# When a bond breaks, what does the perturbative triples correction do?

Work through this guide with the text below each **Predict** covered until you have an answer.

## 1. The correction and its sign

Take a closed-shell restricted Hartree–Fock (RHF) determinant $|0\rangle$ with real orbitals, Fock operator $\hat F$ and normal-ordered two-electron fluctuation $\hat V$. Let $T_1$ and $T_2$ be converged coupled-cluster singles and doubles (CCSD) operators. For a triple excitation $q=(ijk\to abc)$, each distinct one counted once, define

$$D_q=\varepsilon_a+\varepsilon_b+\varepsilon_c-\varepsilon_i-\varepsilon_j-\varepsilon_k,\qquad W_q=\langle q|\hat V T_2|0\rangle .$$

Assume that every empty orbital lies above every occupied one, so $D_q>0$. The lowest-order triples equation is $\langle q|[\hat F,T_3]+\hat V T_2|0\rangle=0$, or $D_qt_q+W_q=0$. The correction called [T] is the energy $\langle 0|T_2^\dagger\hat V T_3|0\rangle$ with these amplitudes.

**Predict.** Which sign can it have?

Since $\langle 0|T_2^\dagger\hat V|q\rangle=W_q$,

$$E_{[T]}=\sum_q W_q t_q=-\sum_q\frac{W_q^2}{D_q}\le 0 .$$

Every triple lowers the energy or leaves it unchanged. Two questions remain for a breaking bond: what happens to $D_q$, and what happens to $W_q$?

## 2. A model B–H bond

Place one orbital $h$ on hydrogen and one orbital $b$ on boron, orthogonal, with two bond electrons. Boron also carries a lone pair in $n$ and an empty orbital $r$. The model Hamiltonian is

$$\begin{aligned}H={}&\varepsilon_h n_h+\varepsilon_b n_b-t\sum_s(h_s^\dagger b_s+b_s^\dagger h_s)+U(n_{h\uparrow}n_{h\downarrow}+n_{b\uparrow}n_{b\downarrow})\\&+v(n_h-1)(n_b-1)+\Delta N_r+w(n_b-\bar n_b)Y,\end{aligned}$$

with $v=e^2/(4\pi\varepsilon_0R)$ and $Y=\sum_s(r_s^\dagger n_s+n_s^\dagger r_s)$, where $n_s$ removes a lone-pair electron of spin $s$. The number $\bar n_b$ is the RHF value of $n_b$. The last term lets the charge on boron polarise the lone pair. Subtracting $\bar n_b$ makes $n$ and $r$ the RHF orbitals, with $\varepsilon_r-\varepsilon_n=\Delta>0$.

Write the bond orbitals as

$$\sigma=\cos\theta\,h+\sin\theta\,b,\qquad \sigma^*=-\sin\theta\,h+\cos\theta\,b,\qquad x=\cos2\theta .$$

Then $\bar n_b=2\sin^2\theta=1-x$, and $x$ measures the polarity of the RHF bond. Take $0\le x<1$.

**Predict.** Does the gap $\delta=\varepsilon_{\sigma^*}-\varepsilon_\sigma$ stay open as $R$ grows?

Exchange gives $F_{hb}=-t-v\sin\theta\cos\theta$. The orbitals diagonalise $F$, so also $F_{hb}=-\tfrac12\delta\sin2\theta$. Equating the two,

$$\delta=\frac{2t}{\sin2\theta}+v .$$

From here on take distances at which $t$ is set to zero. Then $\delta=v$, which falls as $1/R$.

The diagonal elements fix $x$. They are

$$F_{hh}=\varepsilon_h+\tfrac U2(1+x)-vx,\qquad F_{bb}=\varepsilon_b+\tfrac U2(1-x)+vx .$$

Diagonalisation demands $F_{hh}-F_{bb}=-\delta x=-vx$. With $\eta=\varepsilon_b-\varepsilon_h$ this gives

$$x=\frac{\eta}{U-v},\qquad 0\le\eta<U-v .$$

## 3. The size of $T_2$

With $t=0$, the covalent singlet, one electron on each atom, is an eigenstate of the bond part. Insert $h=\cos\theta\,\sigma-\sin\theta\,\sigma^*$ and $b=\sin\theta\,\sigma+\cos\theta\,\sigma^*$, and divide by the coefficient of $\sigma_\uparrow\sigma_\downarrow$:

$$\sigma_\uparrow\sigma_\downarrow+\cot2\theta\,(\sigma_\uparrow\sigma^*_\downarrow+\sigma^*_\uparrow\sigma_\downarrow)-\sigma^*_\uparrow\sigma^*_\downarrow .$$

**Predict.** Is the doubles amplitude $-1$?

The last coefficient equals $t_2+t_\sigma^2$, where $t_\sigma=\cot2\theta$ is the singles amplitude. Hence

$$t_2=-1-\cot^22\theta=-\frac1{1-x^2}.$$

It equals $-1$ for $x=0$ and is larger in magnitude for a polar bond. $T_2$ is of order one, not small.

Now add the lone pair. On the covalent state $n_b=1$, so its coupling becomes $w(1-\bar n_b)Y=wxY$. Each lone-pair electron has the matrix

$$\begin{pmatrix}0&wx\\wx&\Delta\end{pmatrix},\qquad e=\frac{\Delta-\sqrt{\Delta^2+4w^2x^2}}2 ,$$

where $e$ is the lower eigenvalue. Its eigenvector is $n+t_nr$ with $t_n=e/(wx)$ for $wx\ne0$, and $t_n=0$ otherwise.

**Predict.** Which correction should triples add to CCSD here?

The complete eigenstate is the covalent pair times two relaxed lone-pair electrons. It equals $e^{T_1+T_2}|0\rangle$, with $t_\sigma$ and $t_n$ in $T_1$ and $t_2$ in $T_2$. An eigenstate of this form satisfies all CCSD equations. CCSD therefore gives the energy $\varepsilon_h+\varepsilon_b+2e$ of this eigenstate, and the correct triples correction is **zero**.

## 4. What [T] adds

**Predict.** Can a triple lie wholly inside one bond?

A triple has three holes, but $\sigma$ supplies two spin orbitals. One hole must lie outside the bond, and by the same count so must one particle. The triples reached by $\hat VT_2$ are $\sigma_\uparrow\sigma_\downarrow n_s\to\sigma^*_\uparrow\sigma^*_\downarrow r_s$, one for each spin $s$, with

$$D=2\delta+\Delta=\Delta+2v .$$

This denominator tends to $\Delta$, not to zero.

For $W$, note that $T_2|0\rangle$ puts both bond electrons in $\sigma^*$, where the diagonal value of $n_b$ is $2\cos^2\theta=1+x$. Subtracting $\bar n_b=1-x$ leaves $2x$. The part of $n_b$ that moves an electron from $\sigma^*$ to $\sigma$ leads back to doubles. So

$$W=2wx\,t_2=-\frac{2wx}{1-x^2},$$

and the two spins give

$$\boxed{E_{[T]}=-\frac{8w^2x^2}{(1-x^2)^2(\Delta+2v)}\;\xrightarrow{R\to\infty}\;-\frac{8w^2x_\infty^2}{(1-x_\infty^2)^2\Delta}},\qquad x_\infty=\frac\eta U .$$

The right answer is zero, so for $wx\ne0$ this is pure overshoot, but it is finite. For $x=0$ it vanishes because $W$ does.

The lone-pair relaxation energy is $2e$. From $\sqrt{1+y}\le1+y/2$ follows $|2e|\le2w^2x^2/\Delta$. In the limit $R\to\infty$, [T] therefore adds at least $4/(1-x_\infty^2)^2$ times a relaxation energy that CCSD already contains.

**Predict.** Does the singles term in (T) cure this?

The (T) correction adds $\langle0|T_1^\dagger\hat VT_3|0\rangle$. For each triple, the two bond singles contribute $2t_\sigma w\sin\theta\cos\theta=wx$ to the coupling. The lone-pair single contributes $Kt_n$, where

$$K=\langle\sigma\sigma|H|\sigma^*\sigma^*\rangle=2(U-v)\sin^2\theta\cos^2\theta=\tfrac12(1-x^2)(U-v).$$

With $t_q=-W/D$ for both spins,

$$E_{(T)}=-\frac{2W}{D}\,(W+wx+Kt_n),\qquad W+wx=-wx\,\frac{1+x^2}{1-x^2}.$$

Because $K>0$ and $t_n$ has the sign of $-wx$, the bracket has the sign of $W$. Thus $E_{(T)}<0$ whenever $wx\ne0$: the overshoot survives.

## 5. Several bonds breaking together

**Predict.** What changes when a second bond breaks?

Two $\sigma$ orbitals supply four spin orbitals, so three holes and three particles fit inside the breaking bonds. The floor $\Delta$ disappears from such a denominator.

To see how it falls, take a ring of $N=4m+2$ equal atoms, each with one orbital and one electron, and the same kinds of hopping and repulsion. In the symmetric closed-shell RHF state $\langle n_i\rangle=1$, so all diagonal Fock elements are equal. For $i\ne j$,

$$F_{ij}=-t_{ij}-\tfrac12v_{ij}P_{ij},$$

where the spin-summed density matrix $P_{ij}$ is fixed by the occupied plane waves. Scale all distances with $R$ and set the hopping to zero. All orbital-energy differences are then proportional to $1/R$, and a triple inside the ring has $D_q=\Gamma/R$, with $\Gamma>0$ by the assumed orbital order. If its $W_q$ tends to $W_\infty\ne0$, then, since no term in the sum is positive,

$$E_{[T]}\le-\frac{W_q^2R}{\Gamma}\to-\infty .$$

For a Hubbard ring, $v_{ij}=0$ and the nearest-neighbour hopping is $t$, so $D_q=\Gamma't$ with $\Gamma'>0$. If $W_q/U\to\kappa\ne0$ as $t\to0$ at fixed $U$, this one triple contributes a term that approaches $-\kappa^2U^2/(\Gamma't)$.

The condition on $W_q$ matters. For two bonds with no integrals between them, $T_2$ acts within one bond and $\hat V$ cannot transfer the excitation to the other. Then $W_q=0$ for these triples, and there is no divergence.

## 6. Numbers for the model B–H bond

The assumed parameters are $U=12$ eV, $\eta=3$ eV, $\Delta=10$ eV and $w=1$ eV, the same at each distance, with $t=0$. The results belong to this model, not to the real molecule.

**Predict.** Will the last column follow the [T] column?

| $R$ (Å) | $v$ (eV) | $x$ | $D$ (eV) | $E_{[T]}$ (meV) | $E_{(T)}$ (meV) | correct value (meV) |
|---|---|---|---|---|---|---|
| 4 | 3.60 | 0.357 | 17.2 | −77.9 | −56.4 | 0 |
| 8 | 1.80 | 0.294 | 13.6 | −61.0 | −46.1 | 0 |
| 16 | 0.900 | 0.270 | 11.8 | −57.6 | −44.7 | 0 |
| $\infty$ | 0 | 0.250 | 10 | −56.9 | −45.2 | 0 |

It does not. As $R\to\infty$, [T] tends to −56.9 meV, although CCSD is already correct for this state. The lone-pair relaxation energy in that limit is −12.5 meV, so [T] adds 4.55 times an energy that has already been counted. The denominator stops at $\Delta$, and the single broken bond leaves a finite overshoot.

[T] and (T) are compared with the lone-pair relaxation energy $2e$ that CCSD already contains, and with the correct triples correction of zero, as the level difference $\eta$ varies at $R\to\infty$, with $t=0$, $U=12$ eV, $\Delta=10$ eV and $w=1$ eV held fixed. All three energies vanish as $\eta\to0$, where the bond becomes non-polar. As $\eta$ grows, both corrections fall well below $2e$, with [T] the lower of the two.

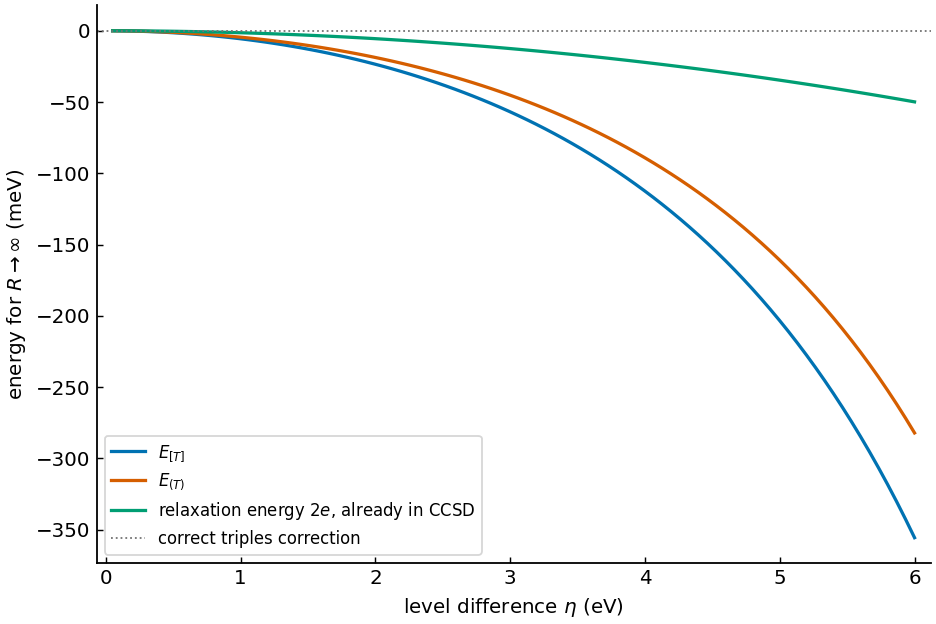

